# Termination energetics of BaTiO₃(001): where the slab's excess layer goes

## Setup and conventions

I compare two 1×1 terminations of BaTiO₃(001), BaO and TiO₂, to find which has the lower surface energy at a given TiO₂ chemical potential. The surface cell is the $a\times a$ square of the tetragonal crystal, with $a$ = 3.994 Å (300 K, listed by Wikipedia), so its area $\sigma=a^2$ is 15.95 Å².

Each slab has a mirror plane through its central layer, so its two faces are equivalent and it has no net polarisation along the normal. The bulk reference is BaTiO₃ held in the same state as the slab interior. Energies are static total energies, without vibrational or pressure terms. Slabs are thick enough that one more BaO + TiO₂ layer pair adds one bulk formula unit of energy.

I measure every energy from bulk BaO and bulk TiO₂. Bulk BaTiO₃ then has the energy $\Delta E_f$ per formula unit, the energy of formation from the two binary oxides. Write $x=\Delta\mu_{\rm TiO_2}$ and $y=\Delta\mu_{\rm BaO}$ for the chemical potentials on the same scale. Equilibrium with bulk BaTiO₃ requires

$$x+y=\Delta E_f .$$

Bulk TiO₂ does not precipitate if $x\le 0$, and bulk BaO does not precipitate if $y\le 0$. With BaO and TiO₂ as the competing phases, the window is therefore

$$\Delta E_f\le x\le 0 .$$

The left end is BaO-rich, the right end TiO₂-rich.

The two slabs have $2n+1$ layers each:

| slab | BaO layers | TiO₂ layers | energy per surface cell |
|---|---|---|---|
| BaO-terminated | $n+1$ | $n$ | $F_{\rm Ba}$ |
| TiO₂-terminated | $n$ | $n+1$ | $F_{\rm Ti}$ |

For numbers I take $n=3$ and a model with assumed energies: bulk BaTiO₃ lies 1.6 eV per formula unit below the binary oxides, the BaO-terminated slab lies 2.9 eV per surface cell below them, and the TiO₂-terminated slab 3.3 eV. The surface energies and phase boundaries below belong to this model. The area is that of the compiled lattice constant.

Two combinations recur:

$$D_{\rm Ba}=F_{\rm Ba}-(n+1)\Delta E_f,\qquad D_{\rm Ti}=F_{\rm Ti}-n\,\Delta E_f .$$

They are the energies of both faces together at $x=0$, and the model gives 3.50 eV and 1.50 eV.

## First attempt (wrong, kept for the record)

**Everything in this section that depends on the slope in $x$ is wrong.**

I reasoned as follows. The BaO-terminated slab is $n+1$ formula units of BaTiO₃ with one TiO₂ missing. The slab has two faces, so its energy relative to bulk is divided by $2\sigma$. One TiO₂ per surface cell has gone to the reservoir, so I add $x$ per area $\sigma$:

$$\gamma_{\rm Ba}^{\rm wrong}=\frac{D_{\rm Ba}}{2\sigma}+\frac{x}{\sigma}.$$

The TiO₂-terminated slab is $n$ formula units with one TiO₂ added, which I treated in the same way:

$$\gamma_{\rm Ti}^{\rm wrong}=\frac{D_{\rm Ti}}{2\sigma}-\frac{x}{\sigma}.$$

Equating the two lines gave

$$x_c^{\rm wrong}=\frac{D_{\rm Ti}-D_{\rm Ba}}{4},$$

which is −0.500 eV in the model. My wrong conclusion was that BaO termination is preferred over 68.8 % of the window, including its midpoint.

I had checked the mean of the two lines. The terms in $x$ cancel, leaving $(D_{\rm Ba}+D_{\rm Ti})/(4\sigma)$, independent of the reservoirs as a cleavage energy should be. The check passed, but it cannot test the size of the slope: any pair of equal and opposite slopes passes it.

## The symptom

At the BaO-rich end, $x=\Delta E_f$ and $y=0$. There I can price the BaO-terminated slab without speaking of missing units. Its $n+1$ BaO layers cost nothing on my energy scale, and its $n$ TiO₂ layers cost $\Delta E_f$ each. Two faces share the remainder:

$$\gamma_{\rm Ba}(\Delta E_f)=\frac{F_{\rm Ba}-n\,\Delta E_f}{2\sigma}.$$

This gives 0.954 J/m². The formula of the first attempt gives 0.151 J/m² for the same slab and the same reservoirs. The difference, wrong minus direct, is

$$\left(\frac{D_{\rm Ba}}{2\sigma}+\frac{\Delta E_f}{\sigma}\right)-\frac{D_{\rm Ba}+\Delta E_f}{2\sigma}=\frac{\Delta E_f}{2\sigma},$$

or −0.803 J/m². One slab in contact with one set of reservoirs cannot have two surface energies.

At the TiO₂-rich end, $x=0$, the term in question vanishes and the two counts agree. A test at that end would have shown nothing.

## The faulty line

The faulty step is "one TiO₂ per surface cell has gone to the reservoir, so I add $x$ per area $\sigma$". One TiO₂ per surface cell is missing from the *whole slab*, and the slab has two faces. Each face therefore accounts for half a TiO₂ per cell. I had divided the energy by $2\sigma$ and the exchanged matter by $\sigma$, although both belong to the same pair of faces.

## Mended derivation

I now form the slab's complete excess energy first and divide once. For a slab with $N_{\rm BaO}$ and $N_{\rm TiO_2}$ units per surface cell,

$$\gamma=\frac{F-N_{\rm BaO}\,y-N_{\rm TiO_2}\,x}{2\sigma},\qquad y=\Delta E_f-x .$$

Eliminating $y$ gives

$$\gamma=\frac{F-N_{\rm BaO}\,\Delta E_f+(N_{\rm BaO}-N_{\rm TiO_2})\,x}{2\sigma}.$$

The slope is the layer imbalance of the slab divided by the area of both faces. The imbalance is $+1$ for the BaO-terminated slab and $-1$ for the TiO₂-terminated one, so

$$\boxed{\gamma_{\rm Ba}=\frac{D_{\rm Ba}+x}{2\sigma},\qquad \gamma_{\rm Ti}=\frac{D_{\rm Ti}-x}{2\sigma}}$$

with slopes $+1/(2\sigma)$ and $-1/(2\sigma)$. For the compiled $a$, raising $x$ by 1 eV raises $\gamma_{\rm Ba}$ by 0.502 J/m² and lowers $\gamma_{\rm Ti}$ by the same amount.

**Peeling check.** This check does test the size of the slope. I start from a TiO₂-terminated slab with $n$ BaO and $n+1$ TiO₂ layers and take one TiO₂ layer off each face. What remains has $n$ BaO and $n-1$ TiO₂ layers and is BaO-terminated on both sides. Two faces have changed termination and two TiO₂ units per surface cell have left, which is one unit per cell of each face. Hence $\gamma_{\rm Ba}-\gamma_{\rm Ti}$ must have slope $1/\sigma$. The mended lines give $1/(2\sigma)+1/(2\sigma)=1/\sigma$. The first attempt gives $2/\sigma$, as if one peeled layer delivered two layers' worth of TiO₂.

**Cleavage energy.** I cut a bulk crystal into alternating blocks, one BaO-terminated slab and then one TiO₂-terminated slab. Each such pair contains $2n+1$ formula units and has four faces, two of each kind. After relaxation, the cost per area of created face is

$$\bar\gamma=\frac{F_{\rm Ba}+F_{\rm Ti}-(2n+1)\Delta E_f}{4\sigma}=\frac{\gamma_{\rm Ba}+\gamma_{\rm Ti}}{2}.$$

So the mean of the two lines is the relaxed cleavage energy per created face, and $x$ has dropped out. In the model it is 1.26 J/m². Counted per area of cut, with both new faces together, the cleavage energy is $2\bar\gamma$.

**Crossing.** Two straight lines with different slopes meet at one point:

$$x_c=\frac{D_{\rm Ti}-D_{\rm Ba}}{2}.$$

Both surface energies equal $\bar\gamma$ there, because their mean is $\bar\gamma$ at every $x$. For $x<x_c$ the BaO termination has the lower energy, and for $x>x_c$ the TiO₂ termination does. The crossing lies in the window if

$$\Delta E_f\le \frac{D_{\rm Ti}-D_{\rm Ba}}{2}\le 0 .$$

Otherwise one termination has the lower energy throughout the interior of the window. In the model $x_c$ is −1.00 eV, inside the window, and BaO termination is preferred over 37.5 % of it.

## Size of the error

Subtracting the mended lines from the wrong ones gives

$$\gamma_{\rm Ba}^{\rm wrong}-\gamma_{\rm Ba}=\frac{x}{2\sigma},\qquad \gamma_{\rm Ti}^{\rm wrong}-\gamma_{\rm Ti}=-\frac{x}{2\sigma}.$$

Since $x\le 0$ in the window, the slip makes the BaO termination too cheap and the TiO₂ termination too dear. The errors grow linearly from zero at the TiO₂-rich end. Surface energies in J/m²:

| $x$ (eV) | BaO, mended | TiO₂, mended | BaO, wrong | TiO₂, wrong |
|---|---|---|---|---|
| −1.60 | 0.954 | 1.56 | 0.151 | 2.36 |
| −0.800 | 1.36 | 1.16 | 0.954 | 1.56 |
| 0 | 1.76 | 0.753 | 1.76 | 0.753 |

At the BaO-rich end the wrong $\gamma_{\rm Ba}$ is too low by 84.2 % of its mended value. At the midpoint the order of the terminations is reversed: the mended lines favour TiO₂, the wrong ones BaO.

The boundary itself is off by a factor of two, since $x_c^{\rm wrong}=x_c/2$. In the model it moves from −1.00 eV to −0.500 eV. Between these two values the first attempt names the wrong termination, and this strip covers 31.2 % of the window. The area cancels from both crossing formulas, so no adjustment of the lattice constant could repair the boundary.

The shift of the boundary from $x_c$ to $x_c/2$ is shown by plotting the mended and the wrong surface energies against $x$ across the window, with $n=3$, $a$ = 3.994 Å, $\Delta E_f$ = −1.60 eV, $F_{\rm Ba}$ = −2.90 eV and $F_{\rm Ti}$ = −3.30 eV held fixed. Both pairs of lines cross at the same height, $\bar\gamma$ = 1.26 J/m², but the wrong pair is twice as steep and crosses closer to the TiO₂-rich end. At $x=0$ the wrong line for each termination meets the mended one.

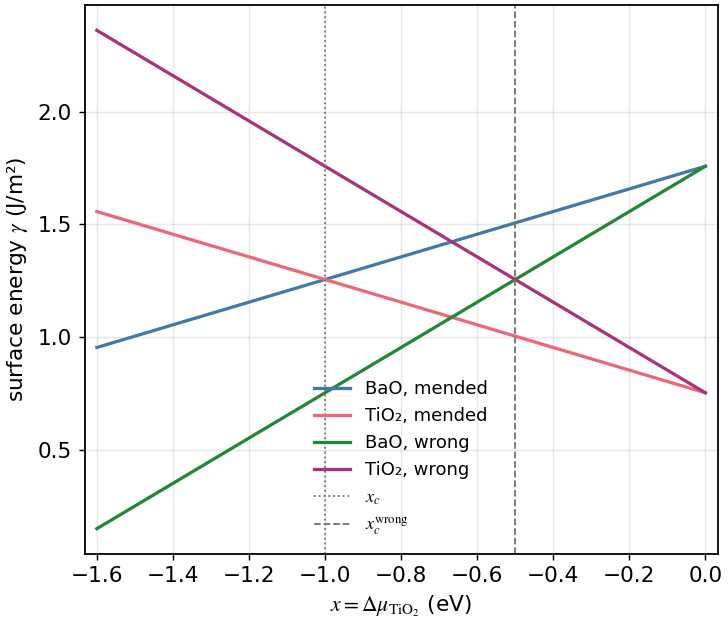

The slip can also invent a crossing. If

$$\frac{D_{\rm Ti}-D_{\rm Ba}}{2}<\Delta E_f\le\frac{D_{\rm Ti}-D_{\rm Ba}}{4} ,$$

the mended lines do not cross in the window, while the wrong ones do.

## A related slip with a different trace

Had I divided the complete excess energy by $\sigma$ instead of $2\sigma$, both surface energies would have doubled. The crossing would have stayed at $x_c$, and the mean would have come out as $2\bar\gamma$. The cleavage check per created face exposes that mistake but passes the one I made. The peeling check exposes both, since each gives $\gamma_{\rm Ba}-\gamma_{\rm Ti}$ the slope $2/\sigma$ in place of $1/\sigma$.

For my own use I keep one rule: build the numerator for the whole slab, reservoir terms included, and then divide it once by the area of both faces.